Check-bit bounds for Hamming and SECDED memory words

A memory word holds k data bits and r check bits, n = k + r bits in all. Single-error correction (SEC) is possible precisely when

2^r ≥ k + r + 1,   (1)

and single-error correction with double-error detection (SECDED) is possible precisely when

2^(r−1) ≥ k + r.   (2)

A parity-check matrix with distinct columns of odd weight attains (2). For an on-die DRAM word of 128 data bits and 8 check bits, (1) holds and (2) fails.

1. At "error": the premises

All 2^k data patterns may be stored, with k ≥ 1, and each is stored as one code word of n bits. An error flips bits at positions unknown to the decoder, and a check bit can flip just as a data bit can. The decoder sees the n bits read and nothing else. Bits and bit vectors are added modulo 2. The weight of a vector is its number of ones, and the distance between two words is the weight of their sum.

SEC means that the decoder returns the stored word after every error of weight 0 or 1. SECDED means that it also raises a flag after every error of weight 2. Neither term makes a demand on errors of weight 3 or more. In both bounds r counts all check bits, an overall parity bit included.

2. At "parity-check matrix": each bit is a column

A linear code computes the check bits c from the data bits d as c = Ad, where A is an r × k matrix of bits. With I the r × r unit matrix, the parity-check matrix is H = [A | I], and the code words are the vectors w = (d, c) with Hw = 0. Column hᵢ of H belongs to bit i. The columns of the check bits are the unit vectors e₁, …, eᵣ.

After an error pattern x the word read is w + x. Its syndrome is

s = H(w + x) = Hx,

the sum of the columns at the flipped positions, whatever data were stored. The decoder used here accepts the word if s = 0, flips bit i if s = hᵢ, and raises the flag for any other syndrome.

3. At the three terms of (1)

If two different errors of weight at most 1 had the same syndrome, their sum would be a nonzero code word, and one word read could stem from two stored words. SEC therefore requires columns that are nonzero and distinct. For such columns the decoder of comment 2 achieves it. The 2^r syndromes must then accommodate k flips of a data bit, r flips of a check bit and 1 case without error, which is (1).

Conversely, there are 2^r − r − 1 vectors of weight at least 2. If (1) holds, any k of them can serve as the columns of A. Taking all of them gives the Hamming code, and taking fewer gives a shortened Hamming code.

4. The smallest word: one data bit

Let k = 1. One check bit supplies two syndromes for three cases, too few for SEC. With two check bits the data column must be e₁ + e₂, and the code words are (0,0,0) and (1,1,1). All four syndromes are in use, and (1) reads 4 ≥ 4. The decoder takes a majority vote. Each of the three double errors has the syndrome of the remaining bit, so the decoder flips that bit too and delivers the opposite code word without a flag. In agreement with this, (2) would require 2 ≥ 3.

With three check bits, take the data column e₁ + e₂ + e₃. The code words are (0,0,0,0) and (1,1,1,1), and the eight syndromes are assigned as follows.

Syndrome | Flipped bits, up to two | Action
0 | none | accept
e₁ | c₁ | flip c₁
e₂ | c₂ | flip c₂
e₃ | c₃ | flip c₃
e₁ + e₂ + e₃ | d | flip d
e₁ + e₂ | c₁ and c₂, or d and c₃ | flag
e₁ + e₃ | c₁ and c₃, or d and c₂ | flag
e₂ + e₃ | c₂ and c₃, or d and c₁ | flag

This word is SECDED, and (2) reads 4 ≥ 4. The single errors occupy the syndromes of odd weight, half of the total. The six double errors share the three nonzero syndromes of even weight. Sharing is allowed because a flag does not have to locate the error. One data bit thus meets both bounds with equality, the first at r = 2 and the second at r = 3.

For numbers, let each bit flip independently between writing and reading, with an assumed model probability p = 10⁻⁶. The three-bit word delivers wrong data without a flag after two or three flips, with probability

3p²(1 − p) + p³ = 3p² − 2p³ = 3.00 × 10⁻¹².

The four-bit word does so after three or four flips, with probability

4p³(1 − p) + p⁴ = 4p³ − 3p⁴ = 4.00 × 10⁻¹⁸,

and it raises the flag with probability 6p²(1 − p)² = 6.00 × 10⁻¹². The added check bit moves unflagged failure from second to third order in p.

5. At "double-error detection": the conflict with correction

Distinct columns have hᵢ + hⱼ ≠ 0, so a double error in an SEC code cannot pass for an error-free word. A decoder that gave up correction and flagged every nonzero syndrome would detect all double errors with no further check bit. The stricter bound (2) comes from demanding correction and detection together.

Call a set of three columns with zero sum a triple. If hᵢ, hⱼ and hₗ form a triple, flipping bits i and j produces a word that lies one flip away from another code word. Every SEC decoder, however it is built, has to return that other word. The result is a miscorrection: three wrong bits and no flag. At least one of them is a data bit, because the data fix the check bits.

Each triple contains three pairs, and each pair of columns lies in at most one triple. With T triples, the number of miscorrected double errors is

M = 3T   (3)

out of n(n − 1)/2. The decoder of comment 2 flags all the others. A linear SEC code is therefore SECDED precisely when T = 0.

6. At unused syndromes: two data bits

Keep r = 3 and add to the four-bit word a second data bit with column e₁ + e₂. Now n = 5, and (1) holds with two syndromes to spare, e₁ + e₃ and e₂ + e₃. Yet there are two triples,

{e₁, e₂, e₁ + e₂} and {e₃, e₁ + e₂, e₁ + e₂ + e₃}.

Six of the ten double errors are miscorrected, and the other four fall on the spare syndromes.

No other choice of columns does better. Any two of the seven nonzero vectors determine a third as their sum, so the seven form 7·6/6 = 7 triples. Each vector lies in three of them, and two vectors share one. Omitting one vector leaves 7 − 3 = 4 triples, and omitting any two leaves 7 − 3 − 3 + 1 = 2. Spare syndromes are thus not sufficient for detection: once the columns are chosen, the syndromes of the double errors are fixed as their sums.

7. At the exponent r − 1: where half the syndromes go

Take any linear SEC code and fix one column h. Adding h groups the 2^r syndromes into 2^(r−1) pairs {s, s + h}. The pair {0, h} holds one column. The other n − 1 columns are spread over the other 2^(r−1) − 1 pairs, at most two to a pair. If μ(h) of these pairs hold two columns, then

n − 1 ≤ 2^(r−1) − 1 + μ(h).

A pair holding two columns is a double error with syndrome h, which is miscorrected. Summing μ(h) over the n columns counts each miscorrected double error once, so

M ≥ n(n − 2^(r−1)).   (4)

SECDED requires M = 0 and hence n ≤ 2^(r−1), which is (2). For a longer word, (4) gives a floor on the number of miscorrections.

The words with three check bits can be compared with (4) one by one. Starting from the four-bit word, add the columns e₁ + e₂, e₁ + e₃ and e₂ + e₃ in turn.

k | n | Double errors | T | M | Right side of (4)
1 | 4 | 6 | 0 | 0 | 0
2 | 5 | 10 | 2 | 6 | 5
3 | 6 | 15 | 4 | 12 | 12
4 | 7 | 21 | 7 | 21 | 21

By (3), M is a multiple of 3. In every row it equals the right side of (4) rounded up to such a multiple. The last row is the Hamming code with r = 3, which miscorrects every double error.

8. At "odd weight": why the bound is attained

Flipping the first entry maps the r-bit vectors of odd weight one to one onto those of even weight, so there are 2^(r−1) of each. The odd ones include the r unit vectors. If (2) holds, at least k others remain for the columns of A. The sum of two distinct odd columns is nonzero and even, so it is not a column. Hence T = 0, and (2) is sufficient as well as necessary.

Odd weight is not required of every SECDED matrix. For k = 1 and r = 4, the even data column e₁ + e₂ + e₃ + e₄ gives column sums of weight 2 or 3, while the columns have weight 1 or 4. This matrix has no triple either.

Any linear SEC code can be converted to odd columns. Append to each column one entry that makes its weight odd, and add the column eᵣ₊₁ for a new check bit. The rows of the new matrix sum to a row of ones, so every new code word has even weight. The new check bit is therefore the overall parity of the old word: adding a parity bit and making the columns odd produce the same code.

9. At "precisely when": nonlinear codes gain nothing

Both bounds follow from the premises of comment 1 without a matrix. Under SEC, each of the 2^k code words claims itself and its n neighbours at distance 1, and no word can be claimed twice. Thus 2^k(n + 1) ≤ 2^n, which is (1).

Under SECDED, any two code words are at distance at least 4. At distance 1 or 2 some word would lie within one flip of both. At distance 3 some word would lie one flip from the first and two from the second, and would have to be both corrected and flagged.

Now give each code word the set of words obtained by flipping its first bit or not, and flipping at most one of the other n − 1 bits. This set has 2n members. If two such sets overlapped, their code words would differ in at most the first position and two others, a distance of at most 3. The sets are therefore disjoint, and 2^k·2n ≤ 2^n, which is (2). In the four-bit word of comment 4, the two sets have eight members each and exhaust the words that can be read.

10. At r on both sides: solving the bounds

Read as limits on k, the bounds give the capacities

K₁(r) = 2^r − r − 1 for SEC,
K₂(r) = 2^(r−1) − r = K₁(r − 1) for SECDED.   (5)

r | K₁ | K₂
3 | 4 | 1
4 | 11 | 4
5 | 26 | 11
6 | 57 | 26
7 | 120 | 57
8 | 247 | 120
9 | 502 | 247

K₁ increases with r, and K₂ is the same sequence shifted by one place. For every k, the least r for SECDED therefore exceeds the least r for SEC by one.

For k = 2^m with m ≥ 2, K₁(m) is less than k, while K₁(m + 1) − k = 2^m − m − 2 is not negative. Such a word needs m + 1 check bits for SEC and m + 2 for SECDED.

11. At the DRAM word: correction with incomplete detection

The word with k = 128 and r = 8 has m = 7 and n = 136. Write N = 2^r = 256 for the number of syndromes. SEC uses 137 of them and leaves 119 spare. It needs all the check bits, since seven would cover at most 120 data bits.

SECDED would require n ≤ N/2 = 128. The word is too long by

t = n − N/2 = 8

bits. Like the five-bit word of comment 6, it has spare syndromes and violates (2). By (4), every linear SEC code of this size miscorrects at least 1088 of its 9180 double errors.

The construction of the small words carries over. Take all N/2 odd columns and add t even ones: the seven vectors e₁ + eⱼ with j = 2, …, 8, and e₁ + e₂ + e₃ + e₄. A triple must contain either no odd column or two. The first kind does not occur, because each chosen even column has first entry 1, and so does the sum of any three. For the second kind, each even column groups the odd columns into N/4 pairs that sum to it. Hence

T = tN/4, M = 3tN/4.   (6)

With N = 8 and t = 1 or 2, this reproduces T = 2 and T = 4 of comment 7. For the DRAM word it gives T = 512 and M = 1536. Of all double errors, 16.7 % are miscorrected, and the remaining 7644 are flagged.

12. At the choice of columns: (6) cannot be improved

Take any linear SEC code with the k and r of the DRAM word. For each r-bit vector u, let f(u) be the ordinary sum of (−1)^(u·h) over all columns h, with u·h the scalar product modulo 2. The sum of (−1)^(u·s) over all u equals N for s = 0. For any other s it vanishes, since flipping u at a position where s has a one reverses the sign. Expanding the powers of f and summing over u therefore counts ordered selections of columns with zero sum:

Σ f(u)² = Nn, Σ f(u)³ = 6NT.   (7)

In the first sum the two columns must coincide. In the second all three must differ, since two equal columns would force the third to be zero, and each triple appears in six orders.

For u ≠ 0, let b be the number of columns with u·h = 0, so that f(u) = 2b − n. The other n − b columns lie among the N/2 vectors with u·s = 1, which gives b ≥ t. There are two cases.

Suppose that some u ≠ 0 has b ≤ N/4. Each of its b columns groups the vectors with u·s = 1 into N/4 pairs, of which at least n − b − N/4 hold two columns. Each such pair completes a different triple, so

T ≥ b(N/4 + t − b) = tN/4 + (b − t)(N/4 − b) ≥ tN/4.

Otherwise every u ≠ 0 has b > N/4, so f(u) > −t and f(u)³ ≥ −t f(u)². With f(0) = n, the sums (7) give

T ≥ [n³ − t(Nn − n²)]/(6N) = 1552.7,

which exceeds tN/4 = 512. In both cases T ≥ tN/4. The least number of miscorrected double errors for a linear SEC code of this size is thus 1536, and the matrix of comment 11 attains it.

13. At the ninth check bit

With 9 check bits, (2) reads 256 ≥ 137 and holds. The ratio of check bits to data bits rises from 6.25 % to 7.03 %. Apply the conversion of comment 8 to the matrix of comment 11. The appended entry is 0 for the odd columns and 1 for the t even ones, so the new check bit is the sum of the t data bits that had even columns. Every former triple now sums to e₉, and no triple remains.

Return to independent flips with the assumed p of comment 4. With 8 check bits and the best matrix, the probability of a miscorrected double error is

Mp²(1 − p)^(n−2) = 1.54 × 10⁻⁹.

This is a lower bound on the probability of unflagged wrong data for every linear SEC code of that size. With the ninth check bit, unflagged wrong data require at least three flips among n + 1 bits. Any specified set of three bits flips with probability p³, so adding over all such sets gives the upper bound

(n + 1)n(n − 1)p³/6 = 4.19 × 10⁻¹³.

In this model the ninth check bit lowers the probability of unflagged wrong data by a factor of at least 3660. It removes the term of second order in p, as the third check bit does for the word with one data bit.

The probability of unflagged wrong data is plotted against p for k = 128, as the lower bound with 8 check bits and the upper bound with 9 check bits. On the logarithmic axes the first has a slope close to 2 and the second a slope of 3. The gap between them is the least gain from the ninth check bit: a factor of 3660 at the assumed p, shrinking roughly as 1/p as flips become more frequent.

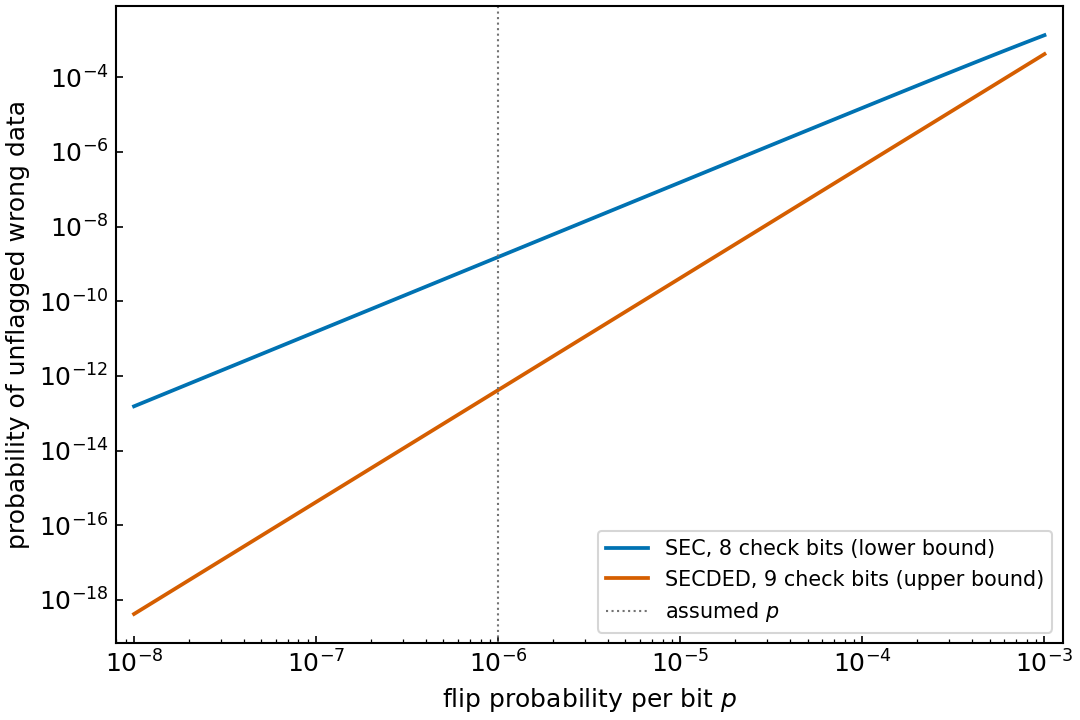

